# Etched edge shift across a diffuse block interface

## Statement

A block copolymer film of uniform thickness $h$ lies on a substrate that is not etched. One block is to be removed and the other is to remain as the mask. The coordinate $x$ runs normal to an interface between the two domains, with $x=0$ at equal composition and $x>0$ on the mask side. The film surface stands at height $z(x,t)$ above the substrate, where $t$ is the total etch time and $z(x,0)=h$. There are three premises.

1. **Profile.** The volume fraction of the mask block is independent of depth and time and equals
$$\phi(x)=\frac12\left[1+\tanh\frac{2x}{\Delta}\right].\tag{1}$$
The interface width $\Delta$ is thus the reciprocal of the midpoint slope, $\phi'(0)=1/\Delta$.

2. **Linear mixing.** The pure removed block and the pure mask block have constant vertical etch rates $R_M>R_S>0$. The local rate is
$$R(x)=R_M(1-\phi)+R_S\,\phi=R_M-D\phi,\qquad D=R_M-R_S.\tag{2}$$

3. **Vertical removal.** The surface is lowered at the local rate $R(x)$, without lateral etching, redeposition or flow.

The etched edge $x_e$ is the boundary between bare substrate and remaining film. For $h/R_M<t<h/R_S$ it lies at

$$\boxed{x_e=\frac{\Delta}{4}\ln\frac{R_M-h/t}{h/t-R_S}}\tag{3}$$

Define the selectivity $S=R_M/R_S$ and the fractional overetch $\eta=t/t_c-1$, where $t_c=h/R_M$ is the clearing time of the pure removed block. A mask line bounded by two such interfaces has a base width that exceeds the distance between their midpoints by the bias

$$b=-2x_e=-\frac{\Delta}{2}\ln\frac{S\eta}{S-1-\eta},\qquad 0<\eta<S-1.\tag{4}$$

Equation (4) takes each interface to follow (1) as far as the centre of the line and the centre of the adjoining space, and the edge to lie between these two centres. At fixed selectivity and overetch the bias is proportional to $\Delta$: overetch converts interface width into linewidth bias.

## First derivation: clearing of independent columns

Divide the film into vertical columns. By premise 3 no column affects its neighbours, and by premises 1 and 2 each keeps its own rate throughout its depth. The column at $x$ therefore has the height

$$z(x,t)=\max\left[0,\;h-R(x)\,t\right]$$

and clears at the time $\tau(x)=h/R(x)$.

The fraction $\phi$ increases strictly from 0 to 1, so $R$ decreases strictly from $R_M$ to $R_S$, and $\tau$ increases strictly from $h/R_M$ to $h/R_S$. For $t\le h/R_M$ no column has cleared, and for $t\ge h/R_S$ all have cleared. Between these times the equation $\tau(x_e)=t$ has a single solution, with bare substrate at $x<x_e$ and film at $x>x_e$.

Inserting (2) into $R(x_e)=h/t$ gives the composition $\phi_e$ of the column that has just cleared:

$$\phi_e=\frac{R_M-h/t}{D},\qquad 1-\phi_e=\frac{h/t-R_S}{D}.\tag{5}$$

It remains to find where this composition occurs. The identity $(1+\tanh u)/(1-\tanh u)=e^{2u}$ with $u=2x/\Delta$ turns (1) into

$$\frac{\phi}{1-\phi}=e^{4x/\Delta}.\tag{6}$$

The ratio of the two expressions in (5) is free of $D$, so

$$e^{4x_e/\Delta}=\frac{R_M-h/t}{h/t-R_S}.$$

Taking the logarithm gives (3).

## Second derivation: equation of motion of the foot

This route treats the surface as a moving front. It finds the velocity of the foot $X(t)$, where the front meets the substrate, and integrates that velocity in time.

**Motion of the front.** Let $p=\partial z/\partial x$ be the slope and $\theta=\arctan p$ the inclination. A vertical etchant flux delivers to an inclined element a flux per unit area reduced by $\cos\theta$. If the volume removed per incident particle is independent of $\theta$, the element recedes along its normal at the speed $V_n=R\cos\theta$. A normal displacement $V_n\,dt$ lowers the surface at fixed $x$ by $V_n\,dt/\cos\theta$. Wherever film remains, therefore,

$$\frac{\partial z}{\partial t}=-R(x),\qquad \frac{\partial p}{\partial t}=-R'(x),$$

the second equation being the $x$ derivative of the first. The initial surface is flat, so $p=-tR'(x)$. This slope is positive for $t>0$, and the front meets the substrate at no more than one point.

**Motion of the foot.** The foot satisfies $z(X(t),t)=0$. Differentiating along its path, with derivatives taken on the film side, gives $p\dot X-R=0$, or

$$\dot X=-\frac{R(X)}{t\,R'(X)}.\tag{7}$$

**Gradient of the rate.** Differentiating (1) gives $\phi'=(4/\Delta)\,\phi(1-\phi)$. Since $R_M-R=D\phi$ and $R-R_S=D(1-\phi)$,

$$R'=-\frac{4}{D\,\Delta}\,(R_M-R)(R-R_S).\tag{8}$$

**A constant of the motion.** Let $r(t)=R(X(t))$ be the rate at the foot. By (7), $\dot r=R'\dot X=-r/t$, so the product $rt$ is constant along the path. One point of the path fixes the constant. At $x=0$ the surface descends at $(R_M+R_S)/2$, so the foot passes $X=0$ at

$$t_0=\frac{2h}{R_M+R_S},\tag{9}$$

and the constant is $t_0(R_M+R_S)/2=h$.

**Integration.** Substituting (8) and $r=h/t$ into (7) leaves a velocity that depends on time alone:

$$\dot X=\frac{\Delta}{4}\,\frac{hD}{(R_Mt-h)(h-R_St)}=\frac{\Delta}{4}\left[\frac{R_M}{R_Mt-h}+\frac{R_S}{h-R_St}\right].\tag{10}$$

It is finite and positive between the poles at $t=h/R_M$ and $t=h/R_S$, and this interval contains $t_0$. Integrating from $t_0$ to any $t$ in the interval gives

$$X(t)=\frac{\Delta}{4}\left[\ln\frac{R_Mt-h}{R_Mt_0-h}-\ln\frac{h-R_St}{h-R_St_0}\right].$$

By (9), $R_Mt_0-h$ and $h-R_St_0$ both equal $hD/(R_M+R_S)$, so they cancel:

$$X(t)=\frac{\Delta}{4}\ln\frac{R_Mt-h}{h-R_St}.\tag{11}$$

Dividing numerator and denominator by $t$ gives (3).

## What each route assumes

Both routes use a flat initial film, a substrate that is not etched, a composition independent of depth and time, and constant rates mixed according to (2). They use the remaining information differently.

| | Column route | Front route |
|---|---|---|
| Vertical removal enters as | independence of the columns | the normal speed $V_n=R\cos\theta$ |
| The profile enters through | its inverse, Eq. (6) | its differential equation and $\phi(0)=1/2$ |
| Regularity needed | $\phi$ continuous and strictly increasing | a differentiable front and $R'\ne0$ at the foot |
| The position is fixed by | the local clearing condition | the passage through $x=0$ at $t_0$ |
| The time range follows from | the bounds of $\tau(x)$ | the poles of the velocity |

The column route takes no derivative. Equation (5) therefore holds for any continuous profile that increases strictly from 0 to 1, and the edge is then $x_e=\phi^{-1}(\phi_e)$. The logarithm in (3) comes from the tanh profile.

In the front route, (7) and the constancy of $rt$ hold for any smooth rate profile with $R'<0$. The tanh profile and linear mixing enter through (8) and (9). The factor $\cos\theta$ in the normal speed is what removes the slope from the equation for $\partial z/\partial t$, so it expresses the same physical premise as the independence of the columns.

The mixing law is a separate premise, and the edge position depends on it. If the reciprocal rates were mixed linearly instead, the clearing condition would read $t/h=(1-\phi_e)/R_M+\phi_e/R_S$. This gives

$$\frac{\phi_e}{1-\phi_e}=\frac{t/h-1/R_M}{1/R_S-t/h}=\frac1S\,\frac{R_Mt-h}{h-R_St}.$$

By (6), that edge would move with the same velocity (10) but lie a constant distance $(\Delta/4)\ln S$ farther toward the removed block.

## Overetch and linewidth bias

With $t=(1+\eta)h/R_M$ one has $R_Mt-h=h\eta$ and $h-R_St=h(S-1-\eta)/S$. Equation (11) becomes

$$x_e=\frac{\Delta}{4}\ln\frac{S\eta}{S-1-\eta}.$$

A positive $x_e$ moves each of the two edges of a line inward, so $b=-2x_e$, which proves (4). Three consequences follow.

**Zero bias.** The logarithm vanishes at

$$\eta_0=\frac{S-1}{S+1},$$

which corresponds to the time $t_0$. At smaller overetch, uncleared mixed material leaves the base of the line wider than nominal. At larger overetch the line is narrower.

**Sensitivity.** Differentiating (4) gives

$$\frac{db}{d\eta}=-\frac{\Delta}{2}\,\frac{S-1}{\eta\,(S-1-\eta)}.$$

The denominator is largest at $\eta=(S-1)/2$, where the magnitude of the sensitivity takes its minimum value $2\Delta/(S-1)$. In the limit $S\to\infty$ at fixed $\eta$, the bias tends to $-(\Delta/2)\ln\eta$. Each doubling of the overetch then narrows the line by $(\Delta/2)\ln2$, although the pure mask block is not etched at all.

**Process window.** Solving (4) for the overetch gives $\eta=(S-1)/(1+Se^{2b/\Delta})$. A tolerance $|b|\le B$ is therefore met for $\eta_-\le\eta\le\eta_+$, with

$$\eta_\pm=\frac{S-1}{1+S\,e^{\mp2B/\Delta}}.\tag{12}$$

At fixed selectivity the window depends on the ratio $B/\Delta$ and widens as the interface becomes sharper.

## Example: a model PS-b-PDMS film in oxygen plasma

Consider a model of a high-χ polystyrene-block-polydimethylsiloxane (PS-b-PDMS) film with upright lamellae, in which PS is assigned the role of the removed block and PDMS that of the mask. The assumed parameters are an interface width $\Delta$ = 1 nm, a thickness $h$ = 20 nm, oxygen plasma etch rates $R_M$ = 1 nm/s and $R_S$ = 0.1 nm/s, and lines and spaces each of nominal width 8 nm. The results below belong to this model.

The selectivity is 10. The pure removed block clears at 20 s and the pure mask block at 200 s. Equations (3) and (4) give the following values, with every edge lying between the centres of the space and the line.

| Overetch $\eta$ | Time $t$ (s) | Edge $x_e$ (nm) | Bias $b$ (nm) | Pure-mask height $h-R_St$ (nm) |
|---|---|---|---|---|
| 0.1 | 22 | -0.547 | 1.093 | 17.8 |
| 0.3 | 26 | -0.266 | 0.532 | 17.4 |
| 1 | 40 | 0.056 | -0.112 | 16 |
| 2 | 60 | 0.262 | -0.525 | 14 |
| 4 | 100 | 0.520 | -1.040 | 10 |

The bias vanishes at $\eta_0$ = 0.818, or $t_0$ = 36.4 s. At that moment the line narrows at the rate $2\dot X$ = 0.0336 nm/s.

For a tolerance $B$ = 0.5 nm, Eq. (12) allows overetches from 0.319 to 1.92, a window of 32.1 s in etch time. With an assumed interface width of 2 nm and the other parameters unchanged, the time of zero bias stays the same and the window shrinks to 15.2 s.

The process window (12) is the range of overetch over which the bias (4) stays between $+B$ and $-B$, and the figure shows this for $S$ = 10 and $B$ = 0.5 nm, with $\eta$ on a logarithmic axis. The curves for $\Delta$ = 1 nm and 2 nm both cross zero at $\eta_0$ = 0.818. Because the bias is proportional to $\Delta$, the wider interface gives the steeper curve, which stays within the tolerance only from $\eta$ = 0.515 to 1.27, compared with 0.319 to 1.92 for the sharper one.

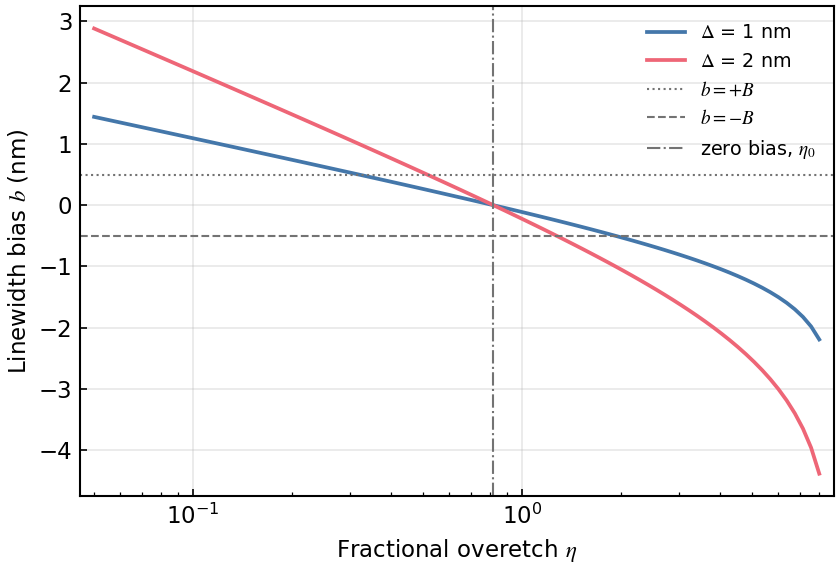

